Endurance from imbalance between set and reset

1. Statement

A resistive memory cell is operated in cycles, each consisting of a set pulse followed by a reset pulse. Its stored balance is the number of mobile defects (oxygen vacancies or metal ions) left in the switching layer at the end of a cycle, counted from the centre of the window in which the cell works. Let the balance start at zero and change in each cycle by an independent random amount of mean μ and variance s², and let the cell fail when the balance reaches +w or −w. The endurance N is the number of the cycle in which this happens. Angle brackets denote the average over the random changes. Define

N₀ = w²/s²,   a = μw/s².   (1)

In the diffusion limit, in which the ratio of the largest change per cycle to w tends to zero while a is held fixed, the mean endurance is

⟨N⟩ = (w/μ) tanh(μw/s²) = N₀ (tanh a)/a.   (2)

At perfect balance between set and reset, μ = 0, it is

⟨N⟩ = N₀ = w²/s²,   (3)

which is also the limit of (2) as μ → 0. The probabilities that failure occurs at +w and at −w are

P₊ = (1 + tanh a)/2,   P₋ = (1 − tanh a)/2.   (4)

The mean endurance (2) is even in μ and falls as |μ| grows. It is bounded above by both w²/s² and w/|μ|, and its ratio to w/|μ| tends to 1 as |a| → ∞. The range of validity is given by premises P1 to P5.

2. Premises and conventions

P1. One variable describes the wear of the cell: the balance Xₙ at the end of cycle n. The set pulse of that cycle adds Aₙ defects to the switching layer and the reset pulse removes Bₙ, so that

Xₙ = Xₙ₋₁ + ξₙ,   ξₙ = Aₙ − Bₙ.

P2. The steps ξₙ are mutually independent and have one common distribution, whatever the cycle number and the present balance. Its mean is μ and its variance is s² > 0. The two pulses of one cycle may be correlated with each other; by P1,

μ = ⟨A⟩ − ⟨B⟩,   s² = Var A + Var B − 2 Cov(A, B).

Positive μ thus means that the set pulse adds more on average than the reset pulse removes.

P3. The steps are bounded: |ξₙ| ≤ b.

P4. The start is centred, X₀ = 0, and the limits ±w are fixed. The endurance N is the smallest n for which |Xₙ| ≥ w, so the failing cycle is counted. The balance at the end of that cycle is called Z.

P5. The diffusion limit is ε = b/w → 0 at fixed a. Equations (2) and (3) mean that ⟨N⟩/N₀ tends to (tanh a)/a, or to 1 when a = 0, along any sequence of cells with this property.

The quantities X, ξ, μ, s, b and w are all counted in defects and are pure numbers. Two inequalities follow at once. By P3, s² + μ² = ⟨ξ²⟩ ≤ b², so s/w ≤ ε. Since (1) gives μ/s = as/w,

μ²/s² ≤ a²ε².   (5)

Also, the balance is inside the window before the failing cycle and moves by at most b during it, so

w ≤ |Z| ≤ w + b.   (6)

3. The mean endurance is finite

Because s² > 0, the step is not zero with certainty. Hence there is a number ℓ > 0 such that at least one of the two events ξ ≥ ℓ and ξ ≤ −ℓ has a probability ρ > 0. Choose a whole number m with mℓ ≥ 2w. From any point inside the window, m successive steps of that kind carry the balance to a limit or beyond it, and by independence such a run has probability ρᵐ.

Divide the cycles into consecutive blocks of m. A cell that works at the beginning of a block survives the block with probability at most 1 − ρᵐ, whatever its earlier steps were. For k blocks this gives

Pr(N > km) ≤ (1 − ρᵐ)ᵏ.

The right side tends to zero as k grows, so failure occurs with probability 1 and P₊ + P₋ = 1. The mean of a positive whole-number variable is the sum of Pr(N > n) over n = 0, 1, 2, …, and these probabilities do not increase with n. Bounding each group of m terms by its first member and summing the geometric series gives

⟨N⟩ ≤ m Σₖ (1 − ρᵐ)ᵏ = m/ρᵐ < ∞.   (7)

4. A summation identity

Let f be a continuous function on |x| ≤ w + b. For a point x inside the window, define the mean change of f in one cycle,

Lf(x) = ⟨f(x + ξ)⟩ − f(x).

Let Iₙ be 1 if the cell still works after cycle n, that is if N > n, and 0 otherwise. The total change of f over the life of the cell is the telescoping sum

f(Z) − f(0) = Σₙ Iₙ [f(Xₙ₊₁) − f(Xₙ)],

where n runs from 0 upwards and terms with Iₙ = 0 are omitted. Both Iₙ and Xₙ are fixed by the first n steps, and by P2 the step ξₙ₊₁ is independent of these. Averaging a term over ξₙ₊₁ first therefore replaces its square bracket by Lf(Xₙ).

The sum of the moduli of the terms is at most 2N max|f|, which has a finite mean by (7). The dominated convergence theorem then allows the sum and the average to be interchanged, with the result

⟨f(Z)⟩ − f(0) = ⟨Σₙ Iₙ Lf(Xₙ)⟩.   (8)

The sum on the right has N terms. If Lf is close to −1 throughout the window, the right side is close to −⟨N⟩; if f is also close to zero wherever the cell can fail, the left side is close to −f(0). The task is thus to construct such a function and to bound both discrepancies.

5. Expansion in the step size

Introduce the scaled balance y = x/w and write

f(x) = N₀ g(y),

where g has three continuous derivatives and does not depend on ε. Let M₁, M₂ and M₃ be the largest values of |g′|, |g″| and |g‴| on the interval |y| ≤ 1 + ε. This interval shrinks as ε decreases, so the three numbers stay bounded in the diffusion limit.

Expand f(x + ξ) by Taylor's theorem with the Lagrange remainder and average, using ⟨ξ⟩ = μ and ⟨ξ²⟩ = s² + μ²:

Lf = μf′ + ½(s² + μ²)f″ + R,   |R| ≤ (1/6)⟨|ξ|³⟩ max|f‴|.

Primes denote derivatives with respect to the function's own argument. By the chain rule and (1),

f′ = (w/s²)g′,   f″ = g″/s²,   f‴ = g‴/(s²w).

The first term of Lf becomes ag′, and the second becomes ½g″ + ½(μ²/s²)g″. In the remainder, P3 gives ⟨|ξ|³⟩ ≤ b⟨ξ²⟩ = b(s² + μ²), so that |R| ≤ (1/6)ε(1 + μ²/s²)M₃. Collecting terms and using (5),

Lf = ½g″ + ag′ + r,   |r| ≤ δ,   (9)

δ = ½a²ε²M₂ + (1/6)ε(1 + a²ε²)M₃.   (10)

The bound δ holds at every point of the window and tends to zero with ε. In the limit, the distribution of the steps enters the scaled mean change ½g″ + ag′ through the single number a.

6. The boundary-value problem

By (9), the function required in Section 4 is obtained by taking for g the solution u of

½u″ + au′ = −1,   u(−1) = u(1) = 0.   (11)

Suppose first that a ≠ 0. A particular solution of the differential equation is −y/a. The homogeneous equation has the characteristic roots 0 and −2a, so the general solution is

u(y) = C₁ + C₂ exp(−2ay) − y/a.

The conditions at y = 1 and y = −1 read

C₁ + C₂ exp(−2a) = 1/a,   C₁ + C₂ exp(2a) = −1/a.

Subtracting the first from the second gives 2C₂ sinh 2a = −2/a, and adding them gives C₁ = −C₂ cosh 2a. Hence C₂ = −1/(a sinh 2a), and

u(y) = (1/a) {[cosh 2a − exp(−2ay)]/sinh 2a − y}.   (12)

At the centre, the identities cosh 2a − 1 = 2 sinh²a and sinh 2a = 2 sinh a cosh a give

u(0) = (cosh 2a − 1)/(a sinh 2a) = (tanh a)/a.   (13)

The derivatives that enter the bounds are

u′ = 2 exp(−2ay)/sinh 2a − 1/a,
u″ = −4a exp(−2ay)/sinh 2a,
u‴ = 8a² exp(−2ay)/sinh 2a.   (14)

Each is monotonic in y, so each takes its largest modulus at one end of the interval |y| ≤ 1 + ε.

For a = 0 the equation is u″ = −2. Its solution with the same boundary conditions is u = 1 − y², and u(0) = 1.

7. Proof of the endurance formula

Put f(x) = N₀u(x/w) in the identity (8). By (9) and (11), each of the N terms on the right equals −1 + r, with r evaluated at Xₙ. Therefore

N₀⟨u(Z/w)⟩ − N₀u(0) = −⟨N⟩ + ⟨Σₙ Iₙ r⟩.

The last term has a modulus of at most δ⟨N⟩. By (6), the point Z/w lies within ε of +1 or of −1, where u vanishes, so the mean value theorem gives |u(Z/w)| ≤ εM₁. It follows that

|⟨N⟩ − N₀u(0)| ≤ εM₁N₀ + δ⟨N⟩.

Once ε is small enough that δ < 1, this can be solved for the mean endurance:

[u(0) − εM₁]/(1 + δ) ≤ ⟨N⟩/N₀ ≤ [u(0) + εM₁]/(1 − δ).   (15)

These bounds rest on P1 to P4 and hold at finite step size. Now apply P5. At fixed a the function u is fixed, εM₁ and δ tend to zero, and both sides of (15) tend to u(0). For a ≠ 0, equations (13) and (1) give

N₀u(0) = (w²/s²) · s²/(μw) · tanh(μw/s²) = (w/μ) tanh(μw/s²),

which is (2). For a = 0, u(0) = 1 gives (3). Since (tanh a)/a → 1 as a → 0, the two cases join continuously.

8. The side on which the cell fails

Take f(x) = x in (8). Then Lf = μ at every point, and

⟨Z⟩ = μ⟨N⟩,   (16)

which is Wald's identity. By (6), Z/w lies within ε of +1 with probability P₊ and within ε of −1 with probability P₋. Hence ⟨Z⟩/w differs from P₊ − P₋ by at most ε. On the other hand, (16) and (1) give ⟨Z⟩/w = a⟨N⟩/N₀, which tends to tanh a by Section 7. In the diffusion limit, therefore,

P₊ − P₋ = tanh a.

Together with P₊ + P₋ = 1 this proves (4), and it gives the ratio P₊/P₋ = exp(2a). The two factors in (2) now have a meaning: w/μ is the number of cycles in which the mean step accumulates to w (for μ > 0), and tanh a is the mean balance at failure in units of w.

9. Limits and consequences

All statements of this section concern the diffusion limit. Write ⟨N⟩ = N₀h(a), with h(a) = (tanh a)/a and h(0) = 1. The function h is even, so an excess of set and an equal excess of reset give the same mean endurance, with P₊ and P₋ exchanged. Its derivative is

h′(a) = −(sinh 2a − 2a)/(2a² cosh²a),

which is negative for a > 0 because sinh 2a > 2a there. At given w and s the mean endurance is thus greatest at perfect balance, and no adjustment of μ raises it above w²/s².

For small |a|, the series of the hyperbolic tangent gives

⟨N⟩ = N₀ (1 − a²/3 + 2a⁴/15 − …),

so the loss of endurance begins at second order in the imbalance. For μ ≠ 0, equation (2) can also be written

⟨N⟩ = (w/|μ|) {1 − 2/[exp(2|a|) + 1]}.

This lies below w/|μ|, and the relative difference vanishes exponentially as |a| → ∞. The two upper bounds w²/s² and w/|μ| are equal at |a| = 1, that is at |μ| = s²/w.

Because h falls monotonically with |a|, a required fraction of N₀ sets a tolerance on the imbalance. Solving h(a) = 9/10 and h(a) = 1/2 gives

⟨N⟩ ≥ (9/10)N₀ for |μ| ≤ 0.584 s²/w,
⟨N⟩ ≥ N₀/2 for |μ| ≤ 1.92 s²/w.   (17)

Widening the window raises N₀ in proportion to w², but it narrows these tolerances in proportion to 1/w.

The tolerances (17) are marked on the plot of the mean endurance (2), drawn as ⟨N⟩/N₀ against |a| on logarithmic axes, so that at fixed w and s the abscissa is proportional to the imbalance |μ|. The curve follows the bound w²/s² at small |a| and the bound w/|μ| at large |a|, and it passes below their crossing at |a| = 1. It has fallen to nine tenths of N₀ at |a| = 0.584 and to one half at |a| = 1.92.

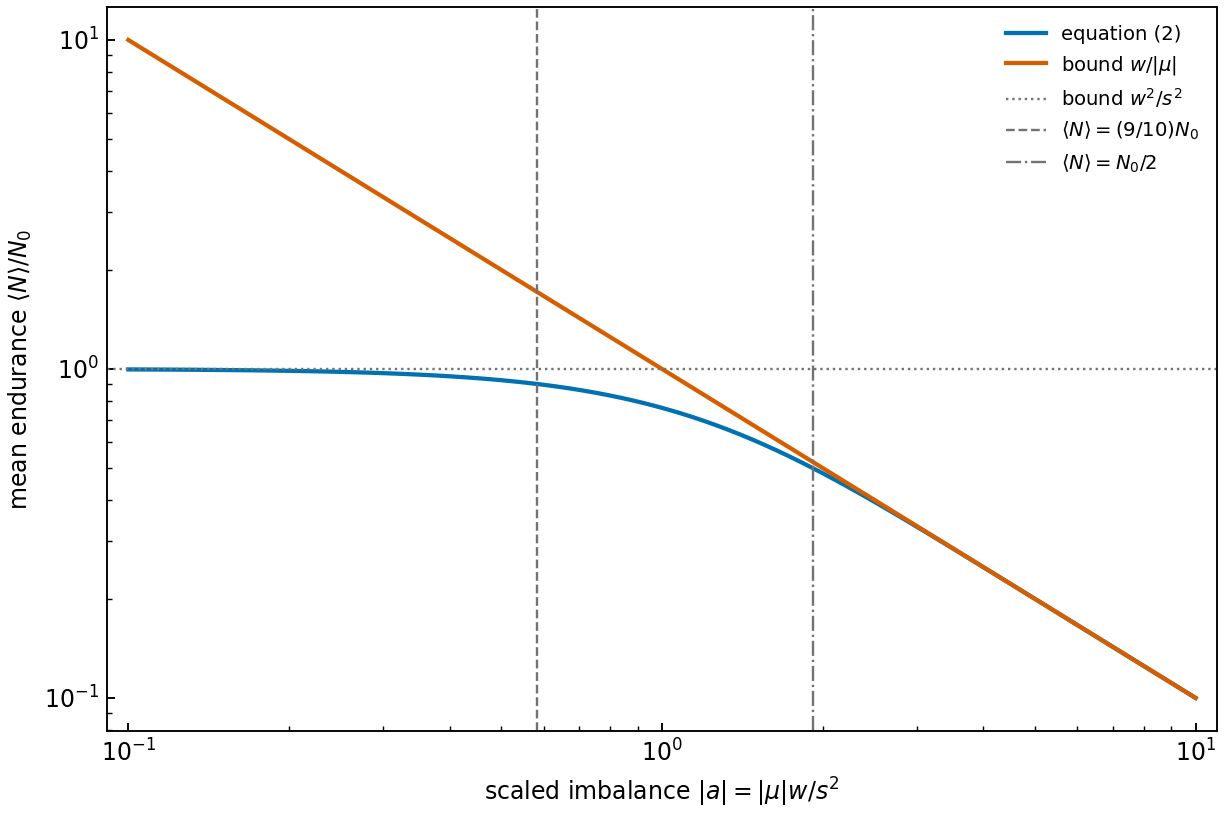

The sensitivity to each parameter follows from ln⟨N⟩ = ln w − ln|μ| + ln tanh|a|. The derivative of the last term with respect to ln|a| is

η = a/(sinh a cosh a) = 2a/sinh 2a.

With the other two of w, |μ| and s² held fixed in each case,

∂ln⟨N⟩/∂ln w = 1 + η,
∂ln⟨N⟩/∂ln|μ| = −(1 − η),
∂ln⟨N⟩/∂ln s² = −η.   (18)

The power series of (sinh 2a)/(2a) has positive coefficients, so η falls monotonically from 1 at a = 0 towards 0 as |a| → ∞. The exponent with which the endurance grows with the window therefore passes from 2 to 1. A small fractional reduction of |μ| gains more endurance than the same fractional reduction of s² when η < 1/2, which is the case for |a| > 1.09.

10. Steps of a single defect

For one step distribution, (8) gives the mean endurance in closed form without P5. Let ξ be +1 with probability p > 0, −1 with probability q > 0, and 0 otherwise, and let w be a whole number. Then

b = 1,   μ = p − q,   s² = p + q − μ²,

and the balance cannot jump over a limit, so Z = ±w.

For p ≠ q, put λ = q/p and f(x) = λ^x. The mean change in one cycle is

Lf = λ^x [pλ + q/λ − (p + q)] = 0,

because pλ = q and q/λ = p. Equation (8) becomes P₊λ^w + P₋λ^(−w) = 1. With P₋ = 1 − P₊ its solution is P₊ = 1/(1 + λ^w), and hence

P₊ − P₋ = (1 − λ^w)/(1 + λ^w) = tanh[(w/2) ln(p/q)].

Since ⟨Z⟩ = w(P₊ − P₋), equation (16) yields

⟨N⟩ = (w/μ) tanh[(w/2) ln(p/q)].   (19)

For p = q, take f(x) = x² instead. Then Lf = 2p = s², and (8) reads w² = s²⟨N⟩, so that (3) holds for every whole number w.

To connect (19) with (2), note that ½ ln(p/q) = artanh[(p − q)/(p + q)] and that

(p − q)/(p + q) = μ/(s² + μ²) = (a/w)/(1 + a²s²/w²).

As w → ∞ at fixed a, with s ≤ 1, the argument of the hyperbolic tangent in (19) tends to a, and (2) is recovered.

11. Numerical illustration: Cu ions accumulating in a Cu/SiO₂ cell

Consider a model Cu/SiO₂ cell in which the stored defects are the Cu ions that remain in the SiO₂ electrolyte after reset. All its parameters are assumed, and the results are those of the model.

The electrolyte has an assumed thickness d = 10 nm and an assumed active area S = 1000 nm². It starts with an assumed mean Cu ion concentration of 2 × 10²⁰ cm⁻³. The cell is taken to fail when this concentration has risen or fallen by an assumed Δc = 10²⁰ cm⁻³, the upper limit standing for failure to reset and the lower limit for failure to set. The half-width of the window is

w = Δc S d = 1000 ions.

Ions that the set pulse brings in and the reset pulse of the same cycle takes back cancel in ξ. Beyond these, the set pulse leaves one further ion in the electrolyte with an assumed probability α = 0.501. Independently, the reset pulse withdraws one further ion with an assumed probability β = 0.5. The steps are then those of Section 10, with p = α(1 − β) = 0.2505 and q = β(1 − α) = 0.2495. By P2, with zero covariance,

μ = α − β = 0.00100,
s² = α(1 − α) + β(1 − β) = 0.500.

The mean step is positive, so the cell accumulates Cu. Equation (1) gives a = 2.00 and N₀ = 2.00 × 10⁶ cycles, and the step parameter is ε = 1/w = 0.00100. By (2) the mean endurance is

⟨N⟩ = (w/μ) tanh a = 1.00 × 10⁶ × 0.964 = 9.64 × 10⁵ cycles.

By (4), a fraction P₊ = 0.982 of such cells fails by excess of Cu. The remaining fraction P₋ = 0.018 fails by depletion, against the mean drift.

The effect of the finite step size is bounded by (15). Equations (14) give M₁ = 3.52, M₂ = 16.1 and M₃ = 64.3, and (10) gives δ = 0.0107. For any step distribution with these values of μ, s² and b, the mean endurance thus lies between 9.47 × 10⁵ and 9.82 × 10⁵ cycles. For the single-ion steps of the model, (19) gives 9.64 × 10⁵ cycles, which differs from (2) by the fraction 9.8 × 10⁻⁸.

The sensitivities (18) follow from η = 0.147. The mean endurance varies locally as the power 1.15 of w, and inversely as the power 0.853 of μ and the power 0.147 of s². A small fractional reduction of the imbalance therefore gains more than an equal fractional reduction of the variance. The model cell reaches the fraction 0.482 of the 2.00 × 10⁶ cycles that perfect balance would give at the same w and s². By (17), reaching nine tenths of that number requires the imbalance to be reduced from 0.00100 to at most 2.92 × 10⁻⁴ ions per cycle.